## Appendix: Response of a gold–copper model interface to changes in its Fermi wavevectors

### Model and conventions

A flat interface at $z=0$ joins two free-electron metals with equal masses $m$, taken as the free-electron mass. Their Fermi wavevectors satisfy $k_1<k_2$. The potential is constant in each metal and changes abruptly at the interface. Metal 1 stands for gold and metal 2 for copper, with assumed wavevectors $k_1=$ 12 nm$^{-1}$ and $k_2=$ 13.6 nm$^{-1}$. The Fermi level is common to both sides, so the step between the band bottoms is $\hbar^2(k_2^2-k_1^2)/2m=$ 1.56 eV. Transport is coherent, in linear response, and evaluated at the Fermi level. All numerical results below belong to this model.

The wavevector $\mathbf q$ parallel to the interface is conserved. The normal components are
$$p_1=\sqrt{k_1^2-q^2},\qquad p_2=\sqrt{k_2^2-q^2}.$$
A mode is one value of $\mathbf q$ for one spin. An interface of area $A$, large enough for the sum over $\mathbf q$ to become an integral, has $N_1=Ak_1^2/4\pi$ modes per spin in metal 1.

### Mean transmission per mode

An incident wave of unit amplitude produces a reflected amplitude $\rho$ and a transmitted amplitude $t$. For equal masses, continuity of the wavefunction and its derivative gives
$$1+\rho=t,\qquad p_1(1-\rho)=p_2t .$$
Hence $t=2p_1/(p_1+p_2)$, and the ratio of transmitted to incident flux is
$$\tau(q)=\frac{p_2}{p_1}t^2=\frac{4p_1p_2}{(p_1+p_2)^2}.$$
Since $k_1<k_2$, every propagating mode of metal 1 meets a propagating mode of metal 2. The mean over the modes of metal 1 is therefore
$$\bar T=\frac1{k_1^2}\int_0^{k_1^2}\tau\,d(q^2).$$

Let $D=k_2^2-k_1^2$, $p_1=\sqrt D\sinh w$ and $p_2=\sqrt D\cosh w$. Then $\tau=1-e^{-4w}$, and the measure becomes $D\sinh 2w\,dw$ once the limits are put in ascending order. With $y=e^{2w}$, the limits are $1$ and
$$x=\frac{k_2+k_1}{k_2-k_1},$$
so that
$$\bar T=\frac{D}{4k_1^2}\int_1^x\left(1-\frac1{y^2}\right)^2dy
=\frac{k_2^2-k_1^2}{2k_1^2}\left[\frac x2+\frac1x-\frac1{6x^3}-\frac43\right].$$
Because $D/k_1^2=4x/(x-1)^2$, the expression factorises:
$$\boxed{\bar T=\frac{(x-1)(3x+1)}{3x^2}=\frac{4k_1(k_1+2k_2)}{3(k_1+k_2)^2}}$$

With $s=1/x$, the mean reflection is $1-\bar T=(2s+s^2)/3$. At normal incidence the reflection is $s^2$. The mean is thus first order in the mismatch $s$, while the normal-incidence value is second order. For the model junction they are 4.30% and 0.391%. The difference comes from oblique modes: as $q\to k_1$, $p_1$ vanishes and so does $\tau$.

The mean reflection exceeds the normal-incidence reflection throughout the plotted range of $s$, and their ratio grows as the mismatch shrinks. Both are drawn on logarithmic axes and depend on $s$ alone; the vertical line marks the model junction at $s=$ 0.0625. Towards small $s$ the normal-incidence curve falls twice as steeply as the mean, as second order against first order requires.

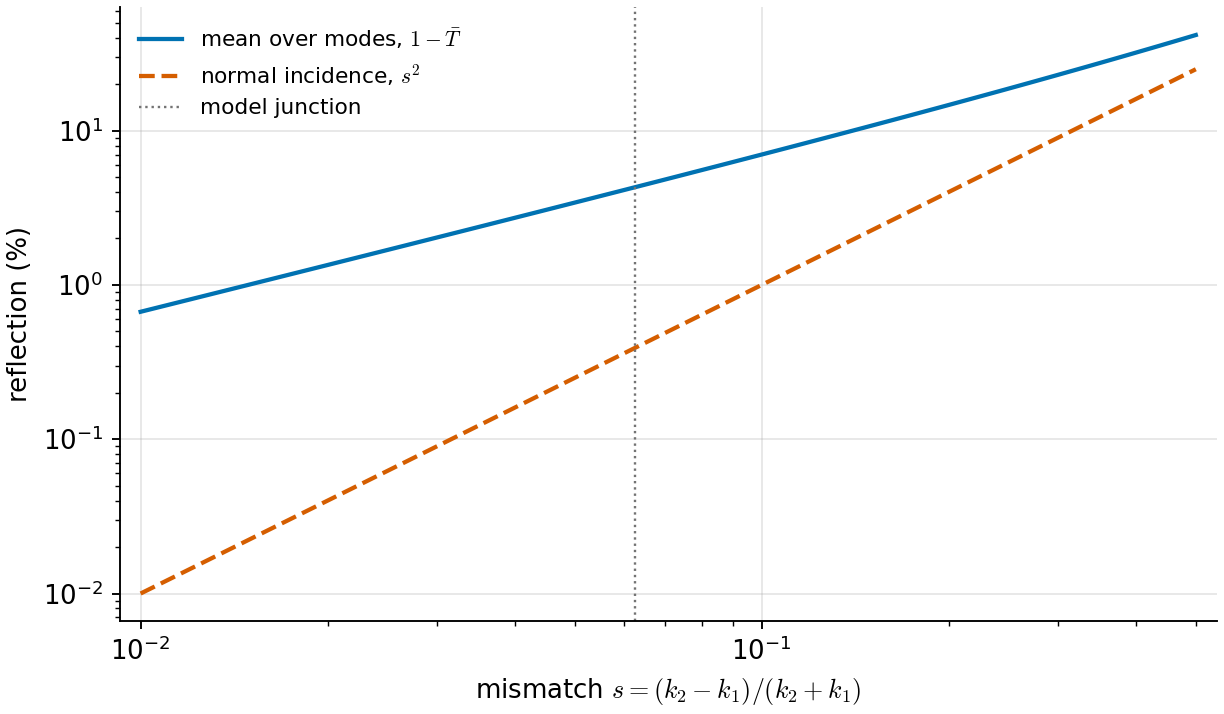

### The question

Starting from the junction above, how do $\bar T$ and the conductance per area $g$ respond to each of these changes?

- **A.** The electron density of metal 2 is raised so that $k_2$ grows by 5%, with $k_1$ fixed.
- **B.** The band bottom of metal 1 is raised by $\delta=$ 0.3 eV, with the Fermi level and $k_2$ fixed.
- **C.** Both metals are compressed so that both wavevectors grow by 1%.
- **D.** The junction is heated by 100 K from 293 K.
- **E.** Electrons are injected from metal 2 instead of metal 1.

Including both spins, the conductance between the reservoirs is
$$g=\frac{2e^2}{h}\frac{k_1^2}{4\pi}\bar T .$$
Its initial value is 8.50 × 10¹⁴ S m$^{-2}$, with $\bar T=$ 0.957.

### Prediction by reasoning

The mean transmission depends on the ratio $r=k_1/k_2$ alone and rises as the wavevectors approach each other. The number of modes available for transmission is set by the smaller wavevector, $k_1$.

**A.** The mismatch grows, so $\bar T$ falls. The added modes of metal 2 have $q>k_1$ and find no propagating partner in metal 1. They add no conductance, and $g$ falls by the same fraction as $\bar T$.

**B.** The smaller wavevector shrinks. The mismatch grows and metal 1 loses modes, so both $\bar T$ and $g$ fall, with $g$ falling by the larger fraction.

**C.** The ratio $r$ is unchanged, and so is $\bar T$. The mode density grows as $k_1^2$, so $g$ rises.

**D.** Each metal is taken to expand freely and isotropically with a fixed number of electrons. Its Fermi wavevector then varies inversely with its length. The compiled linear expansion coefficients at 293 K are $\alpha_1=$ 14.2 ppm/K for gold and $\alpha_2=$ 16.5 ppm/K for copper (Kaye and Laby Online, NPL); they are held constant over the interval. The larger wavevector shrinks by the larger fraction, so the mismatch narrows and $\bar T$ rises. Metal 1 meanwhile loses modes per unit of current area, which pulls $g$ down. The sign of the change in $g$ requires a comparison of sizes.

**E.** The expression for $\tau$ is symmetric in $p_1$ and $p_2$, so the same modes carry the same current and $g$ is unchanged. The mean per mode falls, because it now includes the totally reflected modes with $k_1<q<k_2$.

### Size to first order

Differentiation of the boxed result gives
$$\frac{\partial\ln\bar T}{\partial\ln k_1}=-\frac{\partial\ln\bar T}{\partial\ln k_2}=S,\qquad S=\frac{2}{(1+r)(2+r)} .$$
Here $S=$ 0.369. Since $g\propto k_1^2\bar T$,
$$\frac{\Delta g}{g}\simeq(2+S)\frac{\Delta k_1}{k_1}-S\frac{\Delta k_2}{k_2}.$$

For B, let $E_1=\hbar^2k_1^2/2m=$ 5.49 eV. The new wavevector is $k_1\sqrt{1-\delta/E_1}$, so $\Delta k_1/k_1\simeq-\delta/2E_1$.

For D, with temperature rise $\Delta\theta$, $\Delta k_i/k_i\simeq-\alpha_i\Delta\theta$. This gives
$$\frac{\Delta\bar T}{\bar T}\simeq S(\alpha_2-\alpha_1)\Delta\theta,\qquad
\frac{\Delta g}{g}\simeq\left[-2\alpha_1+S(\alpha_2-\alpha_1)\right]\Delta\theta .$$
The loss of modes outweighs the gain in transmission by a factor of 33.5, so $g$ falls.

### Full calculation

The changed wavevectors are now inserted into the boxed result and into $g$. For D they are $k_i/(1+\alpha_i\Delta\theta)$. Entries are relative changes in percent.

| Change | $\bar T$, first order | $\bar T$, full | $g$, first order | $g$, full |
|---|---:|---:|---:|---:|
| A: larger $k_2$ | −1.84 | −1.82 | −1.84 | −1.82 |
| B: higher band bottom in metal 1 | −1.01 | −1.04 | −6.48 | −6.45 |
| C: both wavevectors larger | 0 | 0 | 2 | 2.01 |
| D: heating | 0.00848 | 0.00846 | −0.276 | −0.275 |

The signs agree with the predictions, and each nonzero first-order entry lies within one twentieth of the full value.

For E, equality of the total transmission in the two directions gives $N_2\bar T_2=N_1\bar T$, where $N_2=Ak_2^2/4\pi$. Therefore
$$\bar T_2=\frac{k_1^2}{k_2^2}\bar T .$$
The mean per mode drops from 0.957 to 0.745, while $g$ keeps its value.

Changes D and E show that $\bar T$ alone does not fix the response of the conductance. In D the two quantities move in opposite directions, and in E one changes while the other stays constant. The product of mode number and mean transmission determines $g$ in every case.